\section{Lattice temperature and the threshold for polar-optical runaway}

An electron of charge $-e$ moves in an isotropic parabolic band, $E=\hbar^2k^2/2m$, and couples to one dispersionless longitudinal optical mode of frequency $\omega$. At zero lattice temperature its mean energy loss per unit path length has a peak, which sets a threshold field for runaway. We drop the assumption of zero temperature and keep the other premises: the coupling is not screened by carriers and is treated by the golden rule, the final states are empty, and the field does not act during a collision. The phonons are in equilibrium at the lattice temperature $T$. The mass, the mode frequency and the dielectric constants are held independent of $T$. Units are SI.

\subsection*{Where the temperature enters}

In a volume $V$ with static and high-frequency dielectric constants $\varepsilon_s$ and $\varepsilon_\infty$, the Fr\"ohlich coupling to a phonon of wave vector $\mathbf q$ is
\begin{equation}
|M_q|^2=\frac{4\pi\alpha(\hbar\omega)^2}{Vq_0q^2},\qquad
q_0=\sqrt{\frac{2m\omega}{\hbar}},\qquad
\alpha=\frac{e^2q_0}{8\pi\varepsilon_0\hbar\omega}
\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right).
\end{equation}
Emission carries the weight $N+1$ and absorption the weight $N$, where
\begin{equation}
N=\frac{1}{e^{\hbar\omega/k_BT}-1}.
\end{equation}
The assumption $T=0$ enters the derivation at this point: it sets $N=0$ and so removes both stimulated emission and absorption.

With the upper sign for emission and the lower for absorption, the golden rule gives
\begin{equation}
W_\pm=\frac{2\pi}{\hbar}\left(N+\tfrac12\pm\tfrac12\right)
\int\frac{V\,d^3q}{(2\pi)^3}\,|M_q|^2\,
\delta\!\left(E_{\mathbf k\mp\mathbf q}-E_{\mathbf k}\pm\hbar\omega\right).
\end{equation}
Let $u=k/q_0$, so that $E=u^2\hbar\omega$. Integrating the delta function over the cosine of the angle between $\mathbf q$ and $\mathbf k$ yields $m/\hbar^2kq$ for those $q$ that energy conservation allows. The remaining integral is $\int dq/q$, and
\begin{equation}
W_\pm=\left(N+\tfrac12\pm\tfrac12\right)\frac{\alpha\omega}{u}
\ln\frac{q_{\max}}{q_{\min}}.
\end{equation}
For emission, which requires $u>1$, the limits are $q/q_0=u\pm\sqrt{u^2-1}$. For absorption they are $q/q_0=\sqrt{u^2+1}\pm u$. In each case the product of the two limits is 1, so the logarithm is twice that of the upper limit:
\begin{equation}\label{eq:run-rates}
W_+=2\alpha\omega\,(N+1)\,\frac{\operatorname{arcosh}u}{u},\qquad
W_-=2\alpha\omega\,N\,\frac{\operatorname{arsinh}u}{u}.
\end{equation}

The speed is $v=2\omega u/q_0$. The mean net loss per unit path length, $S=\hbar\omega(W_+-W_-)/v$, is therefore
\begin{equation}\label{eq:run-loss}
S=S_0\,[f(u)-Ng(u)],\qquad
S_0=\alpha\hbar\omega q_0=\sqrt2\,\alpha\sqrt{\hbar m}\,\omega^{3/2},
\end{equation}
where, for $u\ge1$,
\begin{equation}
f(u)=\frac{\operatorname{arcosh}u}{u^2},\qquad
g(u)=\frac{\operatorname{arsinh}u-\operatorname{arcosh}u}{u^2}.
\end{equation}
For $u<1$ there is no emission and $S\le0$. The function $g$ is positive because absorption spans a wider range of $\ln q$ than emission. Thermal phonons thus give the electron more energy by absorption than they take from it by stimulated emission.

An electron whose velocity makes an angle $\theta$ with the electric force, of magnitude $eF$, changes its energy at the mean rate
\begin{equation}
\left\langle\frac{dE}{dt}\right\rangle=v\,(eF\cos\theta-S).
\end{equation}
We define the threshold field by $eF_{\rm th}=\max_uS$. Above it, an electron moving along the force gains energy on average whatever its energy, and the loss to this mode cannot balance the gain. Below it, there is an interval of energies in which the electron loses energy on average for every direction of motion.

\subsection*{The peak of the loss}

Differentiating Eq.~\eqref{eq:run-loss} gives $f'=p/u^3$ and $g'=(r-p)/u^3$, with
\begin{equation}
p(u)=\frac{u}{\sqrt{u^2-1}}-2\operatorname{arcosh}u,\qquad
r(u)=\frac{u}{\sqrt{u^2+1}}-2\operatorname{arsinh}u.
\end{equation}
The loss is stationary where
\begin{equation}\label{eq:run-peak}
p(u)+N\,[p(u)-r(u)]=0.
\end{equation}
The derivatives
\begin{equation}
p'=-\frac{2}{\sqrt{u^2-1}}-\frac{1}{(u^2-1)^{3/2}},\qquad
r'=-\frac{2}{\sqrt{u^2+1}}+\frac{1}{(u^2+1)^{3/2}}
\end{equation}
obey $p'<r'<0$ for $u>1$. The left side of Eq.~\eqref{eq:run-peak} therefore falls monotonically, from $+\infty$ at $u=1$ to $-\infty$ as $u\to\infty$. At each temperature $S$ has a single maximum at $u>1$, and this maximum is positive because $S$ decreases from it towards zero.

For $N=0$, put $u=\cosh t$. Equation~\eqref{eq:run-peak} becomes $2t\tanh t=1$, with the root $t_0=0.7717$. The peak lies at $u_0=\cosh t_0=1.313$, or $E=1.72\,\hbar\omega$, and has the height $f(u_0)=t_0/u_0^2=0.4477$. The zero-temperature result is
\begin{equation}\label{eq:run-zero}
eF_{\rm th}(0)=S_0f(u_0)=0.633\,\alpha\sqrt{\hbar m}\,\omega^{3/2}.
\end{equation}

\subsection*{The first correction}

For small $N$ the peak moves to $u_0+\delta u$, with $\delta u$ of order $N$. Since $f'(u_0)=0$, expansion to second order gives
\begin{equation}
\frac{S}{S_0}=f-Ng+\tfrac12f''\,\delta u^2-Ng'\,\delta u+O(N^3),
\end{equation}
with all functions taken at $u_0$. There $p=0$, so that $f''=p'/u_0^3$ and $g'=r/u_0^3$. Maximising with respect to $\delta u$ gives $\delta u=Nr/p'$, and the energy of the peak rises to
\begin{equation}
\frac{E_{\rm peak}}{\hbar\omega}=u_0^2+\frac{2u_0r}{p'}\,N+O(N^2)
=1.72+0.909\,N+O(N^2).
\end{equation}
This displacement changes the height of the peak at second order. The first-order change is the thermal term evaluated at the undisplaced peak. Dividing by Eq.~\eqref{eq:run-zero}, we obtain
\begin{equation}\label{eq:run-series}
\frac{F_{\rm th}(T)}{F_{\rm th}(0)}=1-c_1N+c_2N^2+O(N^3),
\end{equation}
\begin{equation}
c_1=\frac{\operatorname{arsinh}u_0}{t_0}-1=0.408,\qquad
c_2=\frac{r(u_0)^2}{2u_0t_0\,|p'(u_0)|}=0.235.
\end{equation}
The first correction, $-c_1N$, lowers the threshold and is proportional to $e^{-\hbar\omega/k_BT}$ as $T\to0$. The scale $S_0$ cancels in the ratio, so the relative correction is fixed by $\hbar\omega/k_BT$ and is independent of $\alpha$ and $m$.

The coefficient $c_1$ is the remainder of a partial cancellation. Relative to the spontaneous loss at $u_0$, stimulated emission adds $N$ and absorption subtracts $(1+c_1)N$. In the total scattering rate the two contributions add: by Eq.~\eqref{eq:run-rates}, $W_++W_-$ at $u_0$ grows by the fraction $(2+c_1)N$.

The first correction also bounds the full change. The maximum of $S$ is at least its value at $u_0$, and $g>0$ places it below the zero-temperature maximum. For every $N>0$, therefore,
\begin{equation}\label{eq:run-bound}
1-c_1N\le\frac{F_{\rm th}(T)}{F_{\rm th}(0)}<1.
\end{equation}
Solving $c_1N=\eta$ for the temperature shows that the threshold lies within a fraction $\eta$ of its zero-temperature value for all temperatures up to
\begin{equation}\label{eq:run-Teta}
T_\eta=\frac{\hbar\omega}{k_B\ln(1+c_1/\eta)}.
\end{equation}

\subsection*{Size of the correction in a model of $\beta$-Ga$_2$O$_3$}

We represent $\beta$-Ga$_2$O$_3$ by an isotropic medium whose whole polar strength lies in one mode of assumed energy $\hbar\omega=70$~meV, with an assumed band mass $m=0.3\,m_e$. For the dielectric constants we take the compiled values $\varepsilon_s=10.2$ (along $a^*$, at room temperature; listed by Gopalan 2020) and $\varepsilon_\infty=3.57$ (isotropic value; listed by Schubert 2016). The numbers that follow belong to this model. It has $\alpha=1.39$ and $\hbar\omega/k_B=812$~K. At zero temperature the loss peaks at an electron energy of 121 meV, and $F_{\rm th}(0)=324$~kV/cm.

The table gives the relative change of the threshold at first order, through second order, and in full. The full change and the last column come from the numerical root of Eq.~\eqref{eq:run-peak}, inserted in Eq.~\eqref{eq:run-loss}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $N$ & $-c_1N$ (\%) & $-c_1N+c_2N^2$ (\%) & full (\%) & $F_{\rm th}$ (kV/cm)\\
\hline
300 & $0.0715$ & $-2.91$ & $-2.79$ & $-2.80$ & $314$\\
450 & $0.197$ & $-8.02$ & $-7.11$ & $-7.21$ & $300$\\
600 & $0.348$ & $-14.19$ & $-11.34$ & $-11.85$ & $285$\\
\hline
\end{tabular}
\end{center}

In each row the first correction overstates the reduction, as Eq.~\eqref{eq:run-bound} requires, and the second-order term of Eq.~\eqref{eq:run-series} removes most of the difference. By Eq.~\eqref{eq:run-Teta}, the threshold of the model stays within 10\% of its zero-temperature value up to 500 K. At 300 K, thermal phonons raise the total scattering rate at $u_0$ by 17.2\%. To first order in $N$ they move the peak of the loss up by 4.5 meV and lower the threshold by 2.9\%, or 9.4 kV/cm.

The plot below shows the relative change of the threshold against the lattice temperature for $\hbar\omega=70$~meV, in full, at first order and through second order in $N$. The threshold is almost constant while $k_BT\ll\hbar\omega$ and then falls, with the full result lying above the first-order curve and close to the second-order one. The first-order curve reaches $-\eta=-10$\% at $T_\eta=500$~K, where the full reduction is still smaller than $\eta$.

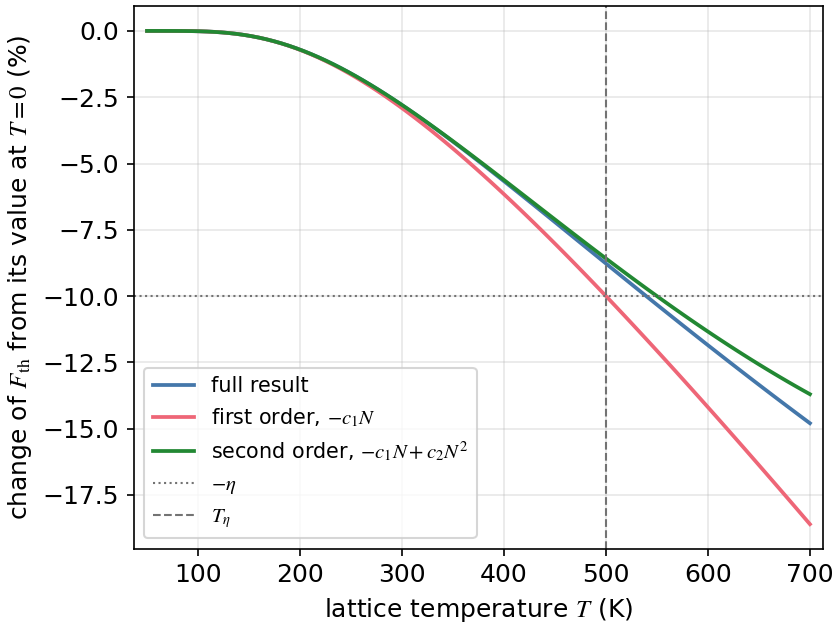

